## How much HfO₂ is in my phase-separated Hf silicate film?

I have three capacitors, with films of SiO₂, HfO₂ and a phase-separated mixture of the two. The relative permittivities below are made up for this exercise and rounded as data would be; their standard errors are independent.

| Film | Permittivity | Standard error |
|---|---|---|
| SiO₂ | $\varepsilon_1=$ 3.92 | 0.04 |
| HfO₂ | $\varepsilon_2=$ 19.6 | 0.3 |
| mixture | $\varepsilon=$ 9.4 | 0.1 |

The thickness scale, common to all three films, may also be off by an unknown factor. What can I say about the HfO₂ volume fraction $f$, knowing nothing about the shapes of the domains?

---

### Answer

You can confine $f$ to an interval. Assume that the mixture is statistically isotropic in three dimensions, with domains much smaller than the film thickness. Assume also that its two phases are isotropic and lossless, have the permittivities of your reference films, and respond quasi-statically. The Hashin–Shtrikman theorem then gives, for $\varepsilon_1<\varepsilon_2$, $L\le\varepsilon\le U$ with

$$L=\varepsilon_1+\frac{f}{\frac{1}{\varepsilon_2-\varepsilon_1}+\frac{1-f}{3\varepsilon_1}},\qquad
U=\varepsilon_2+\frac{1-f}{\frac{1}{\varepsilon_1-\varepsilon_2}+\frac{f}{3\varepsilon_2}}.$$

**Inverting the bounds.** Divide $f$ by $L-\varepsilon_1$ and collect the terms in $f$:

$$f\,\frac{L+2\varepsilon_1}{L-\varepsilon_1}=\frac{\varepsilon_2+2\varepsilon_1}{\varepsilon_2-\varepsilon_1}.$$

The factor beside $f$ falls as $L$ rises, so $L$ increases with $f$, and $L\le\varepsilon$ caps $f$. Exchanging the phases shows that $U$ also increases with $f$, so $\varepsilon\le U$ sets a floor. Hence $f_-\le f\le f_+$, where

$$f_-=\frac{3\varepsilon_2(\varepsilon-\varepsilon_1)}{(\varepsilon+2\varepsilon_2)(\varepsilon_2-\varepsilon_1)},\qquad
f_+=\frac{(\varepsilon-\varepsilon_1)(\varepsilon_2+2\varepsilon_1)}{(\varepsilon+2\varepsilon_1)(\varepsilon_2-\varepsilon_1)}.$$

Your readings give $f_-=$ 0.423 and $f_+=$ 0.556.

The bounds $L$ and $U$ are compared with your measured $\varepsilon=$ 9.4 as functions of $f$, with $\varepsilon_1=$ 3.92 and $\varepsilon_2=$ 19.6 held fixed. The horizontal line of the measured value meets $U$ at $f_-$ and $L$ at $f_+$; only between these two fractions does it lie between the bounds.

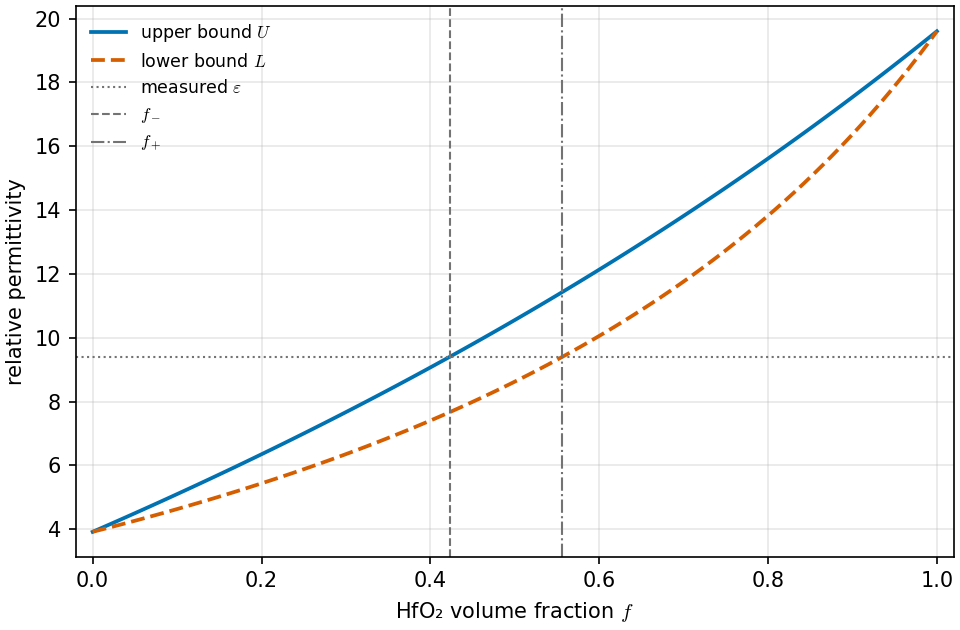

**Carrying the errors through.** Multiplying all three permittivities by one factor leaves $f_\pm$ unchanged, so the common thickness error cancels. For the independent errors, differentiate:

$$\frac{\partial f_-}{\partial\varepsilon}=\frac{3\varepsilon_2(\varepsilon_1+2\varepsilon_2)}{(\varepsilon_2-\varepsilon_1)(\varepsilon+2\varepsilon_2)^2},\qquad
\frac{\partial f_-}{\partial\varepsilon_1}=-\frac{3\varepsilon_2(\varepsilon_2-\varepsilon)}{(\varepsilon+2\varepsilon_2)(\varepsilon_2-\varepsilon_1)^2},$$

$$\frac{\partial f_+}{\partial\varepsilon}=\frac{3\varepsilon_1(\varepsilon_2+2\varepsilon_1)}{(\varepsilon_2-\varepsilon_1)(\varepsilon+2\varepsilon_1)^2},\qquad
\frac{\partial f_+}{\partial\varepsilon_2}=-\frac{3\varepsilon_1(\varepsilon-\varepsilon_1)}{(\varepsilon+2\varepsilon_1)(\varepsilon_2-\varepsilon_1)^2}.$$

The scale invariance supplies the remaining derivative of each through Euler's relation

$$\varepsilon\frac{\partial f_\pm}{\partial\varepsilon}+\varepsilon_1\frac{\partial f_\pm}{\partial\varepsilon_1}+\varepsilon_2\frac{\partial f_\pm}{\partial\varepsilon_2}=0.$$

At your readings the derivatives are:

| | $\partial/\partial\varepsilon$ | $\partial/\partial\varepsilon_1$ | $\partial/\partial\varepsilon_2$ |
|---|---|---|---|
| $f_-$ | 0.0685 | -0.0502 | -0.0228 |
| $f_+$ | 0.0692 | -0.0900 | -0.0152 |

To first order, with $s,s_1,s_2$ the standard errors of $\varepsilon,\varepsilon_1,\varepsilon_2$,

$$s_{f_\pm}^2=\left(\frac{\partial f_\pm}{\partial\varepsilon}s\right)^2+\left(\frac{\partial f_\pm}{\partial\varepsilon_1}s_1\right)^2+\left(\frac{\partial f_\pm}{\partial\varepsilon_2}s_2\right)^2.$$

Thus $f_-=$ 0.423 ± 0.010 and $f_+=$ 0.556 ± 0.009. Moving each end outward by two standard errors gives

$$0.403\le f\le 0.574.$$

**Would better readings pin down $f$?** Subtracting the two ends gives

$$f_+-f_-=\frac{2(\varepsilon-\varepsilon_1)(\varepsilon_2-\varepsilon)}{(\varepsilon+2\varepsilon_1)(\varepsilon+2\varepsilon_2)},$$

which is 0.133 here, more than five times the sum of the two standard errors. This width includes no allowance for measurement error, so it would remain if the same readings were free of error. Both ends are attainable: space-filling assemblages of coated spheres realise $f_+$ with HfO₂ cores in SiO₂ shells, and $f_-$ with the phases exchanged. If the readings stay the same, better precision can therefore remove only the margins added for measurement error; the interval from $f_-$ to $f_+$ remains unless further information is supplied.